LIMITS AND SCALING OF TRICHLOROSILANE GROWTH IN HYDROGEN
Solution key

Problem. Silicon grows from SiHCl₃ in an H₂/Ar carrier. SiHCl₃ adsorbs irreversibly on free sites as SiCl₂* and releases HCl. Gas-phase H₂ then reduces SiCl₂* to Si. Derive the steady growth flux, reduce it by dimensional analysis, find its limits with their leading corrections, locate the crossovers, and evaluate them for a carrier with 20 % H₂.

Conventions. R is the molar flux of Si into the crystal, in mol m⁻² s⁻¹. C_T and C_H are the concentrations of SiHCl₃ and H₂ at the surface. θ is the fraction of sites holding SiCl₂*; the remaining fraction 1 − θ is free. The site density is absorbed into the rate constants kₐ (adsorption) and kᵣ (reduction), so both have the unit m/s. Ar acts as a diluent and occupies no sites.

(a) Rate law (4 marks)

The two steps are

  SiHCl₃ + * → SiCl₂* + HCl,  flux kₐ C_T (1 − θ)
  SiCl₂* + H₂ → Si + 2 HCl + *,  flux kᵣ C_H θ

Here * is a free site; the second step incorporates one Si atom and leaves a free site on the new surface. The sum is SiHCl₃ + H₂ → Si + 3 HCl.

In the steady state θ is constant, so the two fluxes are equal:

  kₐ C_T (1 − θ) = kᵣ C_H θ
  θ = kₐ C_T / (kₐ C_T + kᵣ C_H)

The growth flux is the reduction flux kᵣ C_H θ:

  R = kₐ kᵣ C_T C_H / (kₐ C_T + kᵣ C_H)

Its reciprocal is a sum of two resistances in series:

  1/R = 1/(kₐ C_T) + 1/(kᵣ C_H)

(b) Dimensional analysis (4 marks)

The five quantities R, kₐ, kᵣ, C_T and C_H involve amount, length and time. A rate constant times a concentration has the dimension of R, so two of the dimensional combinations are independent: that of k and that of C. Five quantities minus two leaves three dimensionless groups:

  R/(kᵣ C_H),  kₐ/kᵣ,  C_T/C_H

The mechanism reduces this number further. Each rate constant enters through its product with one concentration, a = kₐ C_T or b = kᵣ C_H. The three quantities R, a and b share one dimension, which leaves two groups, R/b and

  s = a/b = kₐ C_T / (kᵣ C_H)

The rate law becomes a single curve:

  R/b = s/(1 + s) = θ

Three scaling rules follow.

1. Multiplying both concentrations by λ leaves s and θ unchanged and multiplies R by λ.
2. Multiplying both rate constants by λ has the same effect.
3. Exchanging a and b leaves R unchanged. Each limit in a therefore has a mirror image in b.

(c) Limits of each parameter (6 marks)

For s < 1, expand 1/(1 + s) in powers of s:

  R = a (1 − s + s² − …)

For s > 1, expand in powers of 1/s:

  R = b (1 − 1/s + 1/s² − …)

Written out for each parameter, with the other three held fixed:

Small kₐ or small C_T:
  R ≈ kₐ C_T [1 − kₐ C_T/(kᵣ C_H)]
Adsorption limits growth, and most sites are free.

Large kₐ or large C_T:
  R ≈ kᵣ C_H [1 − kᵣ C_H/(kₐ C_T)]
Reduction limits growth, and R saturates at kᵣ C_H.

Small kᵣ or small C_H:
  R ≈ kᵣ C_H [1 − kᵣ C_H/(kₐ C_T)]
The surface fills with SiCl₂*.

Large kᵣ or large C_H:
  R ≈ kₐ C_T [1 − kₐ C_T/(kᵣ C_H)]
R saturates at kₐ C_T.

The errors follow from the closed form. On the small-s side the leading term divided by R is a/R = 1 + s, so it is too large by the relative amount s. With the correction included, the ratio is

  a(1 − s)/R = (1 − s)(1 + s) = 1 − s²

The corrected form is thus too small by the relative amount s². On the large-s side the same statements hold with 1/s in place of s.

(d) Crossovers and reaction orders (4 marks)

The leading terms a and b are equal at s = 1. Solving for each parameter in turn gives

  C_T* = kᵣ C_H/kₐ
  C_H* = kₐ C_T/kᵣ
  kₐ* = kᵣ C_H/C_T
  kᵣ* = kₐ C_T/C_H

At each crossover θ = 1/2, and R is half of either leading term.

The reaction orders are the logarithmic slopes of R:

  n_T = ∂ln R/∂ln C_T = 1/(1 + s) = 1 − θ
  n_H = ∂ln R/∂ln C_H = s/(1 + s) = θ

They add up to 1, in agreement with scaling rule 1. The order n_T falls from 9/10 at s = 1/9 to 1/10 at s = 9. At fixed C_H this transition spans a factor of 9² in C_T.

(e) Limits at fixed total pressure (6 marks)

Let x be the mole fraction of SiHCl₃ at the surface and y the mole fraction of H₂ in the carrier before SiHCl₃ is added. Product HCl is left out of the gas balance. With the total concentration C = P/(R_g T) of an ideal gas, where R_g is the gas constant,

  C_T = x C
  C_H = y (1 − x) C
  s = kₐ x / [kᵣ y (1 − x)]

Total pressure. P cancels from s. At fixed T, x and y, with rate constants independent of P, R is proportional to P and a change of pressure produces no crossover.

Hydrogen fraction. At fixed x, s = y_c/y with

  y_c = kₐ x / [kᵣ (1 − x)]

For y ≪ y_c, R ≈ kᵣ y (1 − x) C (1 − y/y_c). For y ≫ y_c, R ≈ kₐ x C (1 − y_c/y). Since y cannot exceed 1, the crossover can be reached if y_c ≤ 1. Replacing all the Ar by H₂ changes s to ys and multiplies R by

  (1 + s)/(1 + ys)

This gain tends to 1 for small s and to 1/y for large s.

Trichlorosilane fraction. Adding SiHCl₃ now displaces H₂, so the plateau at fixed C_H is replaced by a maximum. The two ends are

  x → 0:  R ≈ kₐ C x [1 − kₐ x/(kᵣ y)]
  x → 1:  R ≈ kᵣ y C (1 − x) [1 − kᵣ y (1 − x)/kₐ]

To find the maximum, minimise

  C/R = 1/(kₐ x) + 1/[kᵣ y (1 − x)]

This function is convex for 0 < x < 1 and diverges at both ends, so it has one minimum. Setting its derivative to zero gives

  x_m/(1 − x_m) = q,  q = √(kᵣ y/kₐ)
  x_m = q/(1 + q)
  R_m = kᵣ y C/(1 + q)²

For small q, R_m ≈ kᵣ y C (1 − 2q). For large q, R_m ≈ kₐ C (1 − 2/q). The crossover s = 1 lies at

  x_c = q²/(1 + q²)

At the maximum s = 1/q. For q < 1 the maximum therefore lies beyond the crossover, on the reduction-limited side.

(f) Numbers for the H₂/Ar mixture (6 marks)

Conditions: T = 1400 K, P = 100 kPa, y = 20 % and x = 1 % at the surface. The model uses the assumed rate constants kₐ = 5 cm/s and kᵣ = 0.2 cm/s at this temperature. An assumed atomic density n = 5.0 × 10²² cm⁻³ of the film converts R to a growth rate G = R N_A/n, where N_A is the Avogadro constant. The results below are those of this model.

Concentrations:
  C = 8.59 mol m⁻³
  C_T = 0.0859 mol m⁻³
  C_H = 1.70 mol m⁻³

Fluxes:
  kₐ C_T = 0.00430 mol m⁻² s⁻¹
  kᵣ C_H = 0.00340 mol m⁻² s⁻¹
  s = 1.26
  R = 0.00190 mol m⁻² s⁻¹
  G = 22.9 nm/s

Since 1 < s < 9, the mixture lies on the reduction-limited side but inside the transition range of part (d). The orders are n_T = 0.442 and n_H = 0.558, so the full rate law is used here.

Crossovers, each with the other three parameters of the rate law held fixed:
  C_T* = 0.0680 mol m⁻³
  C_H* = 2.15 mol m⁻³
  kₐ* = 3.96 cm/s
  kᵣ* = 0.253 cm/s

Crossovers at fixed total pressure:
  x_c = 0.794 % at the given y
  y_c = 25.3 % at the given x

The carrier's H₂ fraction is below y_c, and y_c is below 1. Raising the H₂ fraction therefore carries the system through the crossover. With pure H₂ as carrier, R is larger by the factor 1.81.

Variation with the SiHCl₃ fraction at constant P, T and y:

x (%) | s | θ | R (mol m⁻² s⁻¹) | G (nm/s)
0.1 | 0.125 | 0.111 | 3.82 × 10⁻⁴ | 4.60
1 | 1.26 | 0.558 | 0.00190 | 22.9
10 | 13.9 | 0.933 | 0.00288 | 34.7
50 | 125 | 0.992 | 0.00170 | 20.5

Check of the limiting forms. In the first row the leading term kₐ C_T is too large by 12.5 %, and the corrected form is too small by 1.57 %. In the third row the leading term kᵣ C_H is too large by 7.20 %, and the corrected form is too small by 0.518 %.

The flux falls between the last two rows because SiHCl₃ displaces H₂. The maximum has

  q = 0.0894
  x_m = 8.21 %
  R_m = 0.00290 mol m⁻² s⁻¹

This is 1.53 times the flux at x = 1 %. It is also 84.3 % of kᵣ y C, the plateau that would follow if the added SiHCl₃ displaced no H₂. The given x lies between x_c and x_m: more SiHCl₃ still raises the flux, with an order in C_T below 1/2.

The plot below shows R against x at T = 1400 K, P = 100 kPa and y = 20 %, with kₐ = 5 cm/s and kᵣ = 0.2 cm/s, together with the smaller of the two leading terms kₐ C_T and kᵣ C_H. The leading terms meet at x_c, where R is half of either. R approaches the smaller term on both sides and has its maximum at x_m, beyond the crossover.

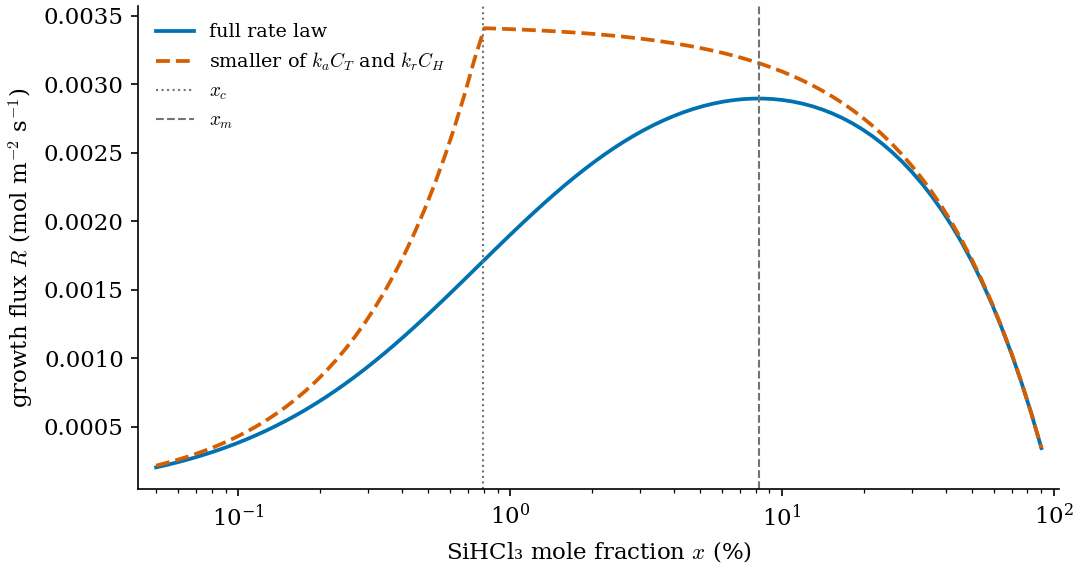

